**Permittivity of dipolar hard spheres in the mean spherical approximation (MSA)**

PROBLEM. Hard spheres of diameter σ and number density ρ each carry a permanent central point dipole μ along a unit vector s and have no polarisability. Find the static relative permittivity ε of the isotropic fluid in the MSA. Evaluate it for ρσ³ = 0.8 and μ*² = βμ²/(4πε₀σ³) = 1 and 2, where β = 1/(k_B T).

SOLUTION

**1. Premises and conventions**

SI units are used. With r the separation vector of particles 1 and 2 and r̂ = r/r, define

Δ = s₁·s₂,  D = 3(s₁·r̂)(s₂·r̂) − s₁·s₂,  A = βμ²/(4πε₀).

For r > σ the pair energy u obeys −βu = A D/r³; for r < σ it is infinite. The total correlation function h and the direct correlation function c obey the Ornstein–Zernike (OZ) equation

h(12) = c(12) + ρ ∫ d³r₃ ⟨c(13) h(32)⟩,

where ⟨…⟩ averages over the directions of s₃. The MSA closure is

h = −1 for r < σ,  c = A D/r³ for r > σ.

The sample is infinite, and the limit k → 0 is taken after the Fourier transform. The structure factors 1 + (ρ/3)H of step 2 are taken to be positive and finite at all real k.

**2. Separation by angular dependence**

Seek both functions in the form f = f_S(r) + f_Δ(r)Δ + f_D(r)D. The closure then reads

- r < σ: h_S = −1, h_Δ = 0, h_D = 0
- r > σ: c_S = 0, c_Δ = 0, c_D = A/r³

By the Rayleigh expansion of exp(ik·r), the dipolar part of a function transforms into s₁ᵀF s₂ with the matrix

F = F_Δ I + F_D(3k̂k̂ᵀ − I),  F_D(k) = −4π ∫₀^∞ r² j₂(kr) f_D(r) dr.

Here F_Δ is the ordinary transform of f_Δ, and j₂ is a spherical Bessel function. The minus sign is i².

Since ⟨s₃⟩ = 0, the scalar part separates from the dipolar part. Since ⟨s₃s₃ᵀ⟩ = I/3, the dipolar part obeys H = C + (ρ/3)CH. All these matrices have k̂ and the directions normal to it as eigenvectors, with eigenvalues

F_L = F_Δ + 2F_D (along k̂),  F_T = F_Δ − F_D (normal to k̂).

Two scalar equations follow:

H_L = C_L + (ρ/3)C_L H_L,  H_T = C_T + (ρ/3)C_T H_T.

**3. Reduction to two hard-sphere problems**

Define

f°(r) = f_D(r) − 3 ∫_r^∞ f_D(s)/s ds.

Its ordinary transform is F_D. To show this, exchange the order of integration and use ∫₀^s r² j₀(kr) dr = s² j₁(ks)/k:

4π ∫₀^∞ r² j₀(kr) f°(r) dr = 4π ∫₀^∞ s² f_D(s) [j₀(ks) − 3j₁(ks)/(ks)] ds.

The bracket equals −j₂(ks), which gives F_D. For f_D falling as 1/r³ the boundary term of the exchange vanishes at infinity.

For r > σ,

c° = A[1/r³ − 3 ∫_r^∞ s⁻⁴ ds] = 0.

For r < σ, h_D = 0 gives

h° = −3κ,  κ = ∫_σ^∞ h_D(s)/s ds.

The functions whose transforms are F_L and F_T are f_L = f_Δ + 2f° and f_T = f_Δ − f°. Thus

- r < σ: h_L = −6κ, h_T = 3κ
- r > σ: c_L = 0, c_T = 0

Seek a solution with κ ≠ 0. Divide h_L and c_L by 6κ, and h_T and c_T by −3κ. Each scaled pair obeys

h = −1 for r < σ,  c = 0 for r > σ,  h̃ = c̃ + n c̃h̃,

where the tilde denotes the ordinary transform. This is the Percus–Yevick (PY) hard-sphere problem at density n. The scaling gives n_L = (ρ/3)(6κ) = 2κρ and n_T = (ρ/3)(−3κ) = −κρ. With ξ = κπρσ³/6, the packing fractions πnσ³/6 are

ζ_L = 2ξ,  ζ_T = −ξ.

A negative ζ is a parameter of the equations, not a physical density.

**4. The PY problem for either sign of ζ**

Set σ = 1 in this step, so that 2πn = 12ζ. The OZ equation gives (1 − nc̃)(1 + nh̃) = 1. By step 1, 1 − nc̃(k) is positive for real k; it is also even and tends to 1 at large k. For integrable correlations the Wiener–Hopf theorem therefore gives

1 − nc̃(k) = G(k)G(−k),  G(k) = 1 − 12ζ ∫₀^∞ e^{ikr} Q(r) dr,

with Q real and G free of zeros in the closed upper half-plane.

Write G(k) = [1 − nc̃(k)]/G(−k). In real space 1/G(−k) − 1 is supported on r ≤ 0, while c̃ is supported on |r| ≤ 1. Their product therefore has no part at r > 1, and Q(r) = 0 there.

Let J(r) = ∫_r^∞ t h(t) dt. Integration by parts gives h̃(k) = 4π ∫₀^∞ cos(kr) J(r) dr. The relation G(k)[1 + nh̃(k)] = 1/G(−k), read in real space at r > 0, where the right side has no part, becomes

Q(r) = J(r) − 12ζ ∫₀¹ Q(t) J(|r − t|) dt.

The right side is continuous, so Q(1) = 0. Differentiate, and for 0 < r < 1 insert h = −1; this is allowed because |r − t| < 1:

Q′(r) = r − 12ζ ∫₀¹ (r − t)Q(t) dt = ar + b,

a = 1 − 12ζ ∫₀¹ Q dt,  b = 12ζ ∫₀¹ tQ dt.

With Q(1) = 0,

Q(r) = a(r² − 1)/2 + b(r − 1).

Its moments are ∫₀¹ Q dt = −a/3 − b/2 and ∫₀¹ tQ dt = −a/8 − b/6. Hence

a = 1 + 4ζa + 6ζb,  b = −(3/2)ζa − 2ζb.

The second equation gives b = −3ζa/[2(1 + 2ζ)]. Substitution in the first gives

a[(1 − 4ζ)(1 + 2ζ) + 9ζ²] = 1 + 2ζ.

The square bracket is (1 − ζ)², so a = (1 + 2ζ)/(1 − ζ)². Since G(0) = a,

1 − nc̃(0) = a² = q(ζ),  q(x) = (1 + 2x)²/(1 − x)⁴.

The scaling of step 3 leaves nc̃ equal to (ρ/3)C. Therefore, at k → 0,

1 − (ρ/3)C_L = q(2ξ),  1 − (ρ/3)C_T = q(−ξ).

**5. Equation for ξ**

The difference of the eigenvalues is C_L − C_T = 3C_D. As k → 0, the region r < σ contributes nothing to C_D, because j₂(kr) vanishes as k². The tail contributes

C_D = −4πA ∫_{kσ}^∞ j₂(x)/x dx = −4πA j₁(kσ)/(kσ) → −4πA/3,

where j₂(x)/x = −d[j₁(x)/x]/dx was used. Subtracting the two results of step 4 gives

q(2ξ) − q(−ξ) = −ρC_D = 4πρA/3.

With y = ρβμ²/(9ε₀), this is

**3y = q(2ξ) − q(−ξ).**

For −1/2 < x < 1, q′(x)/q(x) = 4/(1 + 2x) + 4/(1 − x) is positive. The right side thus rises continuously from 0 at ξ = 0 without bound as ξ → 1/2. Each y > 0 has one root in 0 < ξ < 1/2; this is the branch that starts at ξ = 0 for y = 0.

**6. Permittivity**

Let external charges produce the longitudinal field k̂E₀ cos(k·r), and let M = μ Σ (k̂·sᵢ) exp(ik·rᵢ). The added energy is −E₀ Re M. In linear response, with ⟨MM⟩ = 0 by translational invariance, ⟨M⟩ = βE₀⟨|M|²⟩/2. A polarisation P₀ cos(k·r) in volume V corresponds to ⟨M⟩ = P₀V/2, so

P₀ = βE₀⟨|M|²⟩/V.

The self terms and pair terms of the fluctuation give

⟨|M|²⟩/V = ρμ²[1/3 + ρH_L/9] = (ρμ²/3)[1 + (ρ/3)H_L].

By the OZ equation, 1 + (ρ/3)H_L = 1/[1 − (ρ/3)C_L] → 1/q(2ξ). Since βρμ²/(3ε₀) = 3y,

P₀/(ε₀E₀) = 3y/q(2ξ).

In macroscopic electrostatics the displacement amplitude is ε₀E₀ and the total field amplitude is E₀/ε, so P₀ = ε₀E₀(1 − 1/ε). Equating the two expressions and inserting step 5,

1 − 1/ε = [q(2ξ) − q(−ξ)]/q(2ξ) = 1 − q(−ξ)/q(2ξ).

Therefore

**ε = q(2ξ)/q(−ξ) = (1 + 4ξ)²(1 + ξ)⁴/(1 − 2ξ)⁶.**

Check at low density: q(x) = 1 + 8x + O(x²), so both 3y and ε − 1 begin with 24ξ. Hence (ε − 1)/(3y) → 1 as y → 0.

**7. Numerical illustration**

In reduced variables 3y = (4π/3)ρσ³μ*². For the model fluid at ρσ³ = 0.8, solve the equation of step 5 for ξ, then form the ratio of step 6.

For μ*² = 1:
- 3y = 3.351
- ξ = 0.08601
- q(2ξ) = 3.844, q(−ξ) = 0.4928
- **ε = 7.80**

For μ*² = 2:
- 3y = 6.702
- ξ = 0.1245
- q(2ξ) = 7.055, q(−ξ) = 0.3527
- **ε = 20.0**

Raising μ*² from 1 to 2 at this density more than doubles the MSA permittivity.

μ*² is varied in the plot at fixed ρσ³ = 0.8, which shows the MSA permittivity together with its small-y limit, ε ≈ 1 + 3y. The two curves merge at small μ*², and the MSA result climbs well above the straight line as μ*² grows.

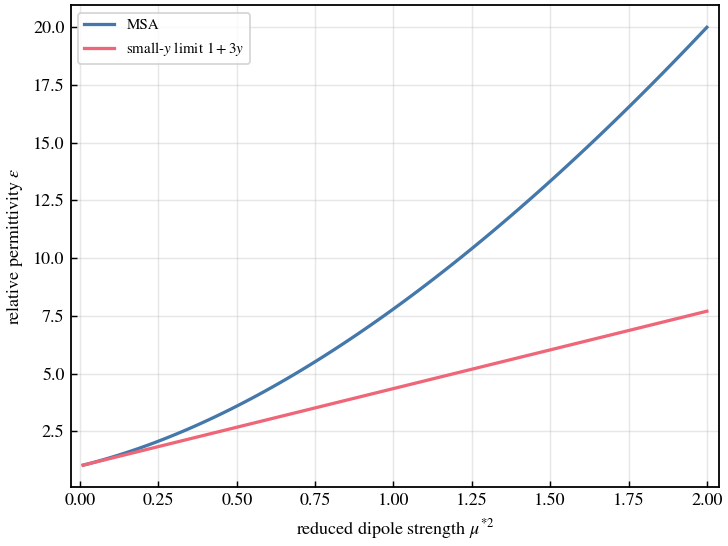

